Intervalley phonons in biaxially strained silicon

Setting. A silicon layer carries an in-plane strain ε∥ = +1 % (tension positive) in the (001) plane, and its surface is stress-free. Wavevector components are given in units of 2π/a∥, 2π/a∥ and 2π/a⊥, the strained lattice parameters. The six minima lie on the cube axes at an assumed distance ξ = 0.85 from Γ, held fixed under strain. The phonon wavevector is q = k′ − k − G, with G chosen to bring q into the first zone; the components of G are all even or all odd.

• g process, (0, 0, ξ) → (0, 0, −ξ): G = (0, 0, −2) leaves q = (0, 0, 2(1 − ξ)), of length 0.30 along Δ. There is one final valley.
• f process, (0, 0, ξ) → (ξ, 0, 0): G = (1, 1, −1) leaves q = (−(1 − ξ), −1, 1 − ξ), on the zone face. Its angle to the cube axis is θ = arctan{(1 − ξ)[1 + (a∥/a⊥)²]^½} = 12.1°. There are four final valleys.

Since G ≠ 0, both are umklapp processes.

Zero normal stress gives ε⊥ = −2(C₁₂/C₁₁)ε∥. A valley along axis i shifts by Ξd Tr ε + Ξu εᵢᵢ, so

S = E(Δ4) − E(Δ2) = Ξu ε∥(1 + 2C₁₂/C₁₁).

With C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018) and an assumed Ξu = 9 eV, S = 159 meV. Every f phonon has an assumed energy ħω = 50 meV.

Question. An electron at the bottom of a lowest valley absorbs one phonon. How do the g wavevector and the number of open f channels respond if, separately,
(a) ε∥ is reduced to +0.2 %;
(b) ε∥ is reversed to −1 %;
(c) ξ is raised to 0.87;
(d) the minima are moved to L?

Reasoning. Initially Δ2 is lowest and S > ħω, so no f channel is open.
(a) Smaller S can open all four channels together. The normal axis contracts less, so the g wavevector shortens.
(b) Δ4 becomes lowest. From +x, the valleys ±y are level with the start and open; ±z lie higher by |S| and stay closed. The g wavevector now lies in the plane, where the contraction |ε∥| exceeds the former normal contraction, so it lengthens.
(c) The g wavevector is twice the small distance from the minimum to X, so it shortens strongly. S is unchanged, and f stays closed.
(d) The four ⟨111⟩ axes make equal angles with [001], so strain does not split the valleys. As L and −L are equivalent, no g process remains.

Calculation. With a the unstrained lattice parameter, q_g = 2(1 − ξ)(2π/a)/(1 + ε_axis), where ε_axis is the strain along the valley axis. The f channels from Δ2 open below ε∥ = ħω/[Ξu(1 + 2C₁₂/C₁₁)] = 0.314 %.

The plot below shows S against ε∥ for Ξu = 9 eV and the elastic constants above, with ±ħω marked for ħω = 50 meV. Between the two horizontal lines an electron in a lowest valley has all four f channels open. Above the upper line it has none, and below the lower line it keeps only the two that lead to valleys level with its own.

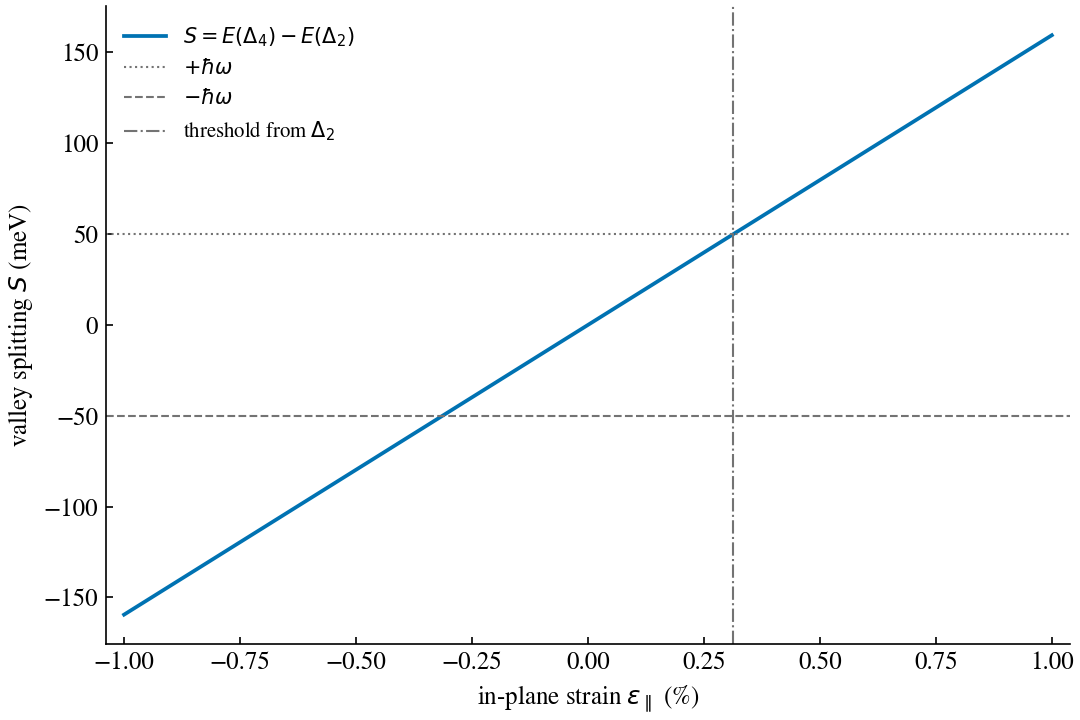

(a) S = 31.9 meV < ħω: open f channels 0 → 4; q_g falls by 0.619 %.
(b) Open f channels 0 → 2; q_g rises by 0.230 %.
(c) Open f channels 0 → 0; q_g falls by 13.3 %, and θ falls to 10.5°.
(d) (½, ½, ½) → (½, ½, −½) needs q = (0, 0, 1), an X phonon. Changing the sign of any one component gives three final valleys, all open: 0 → 3.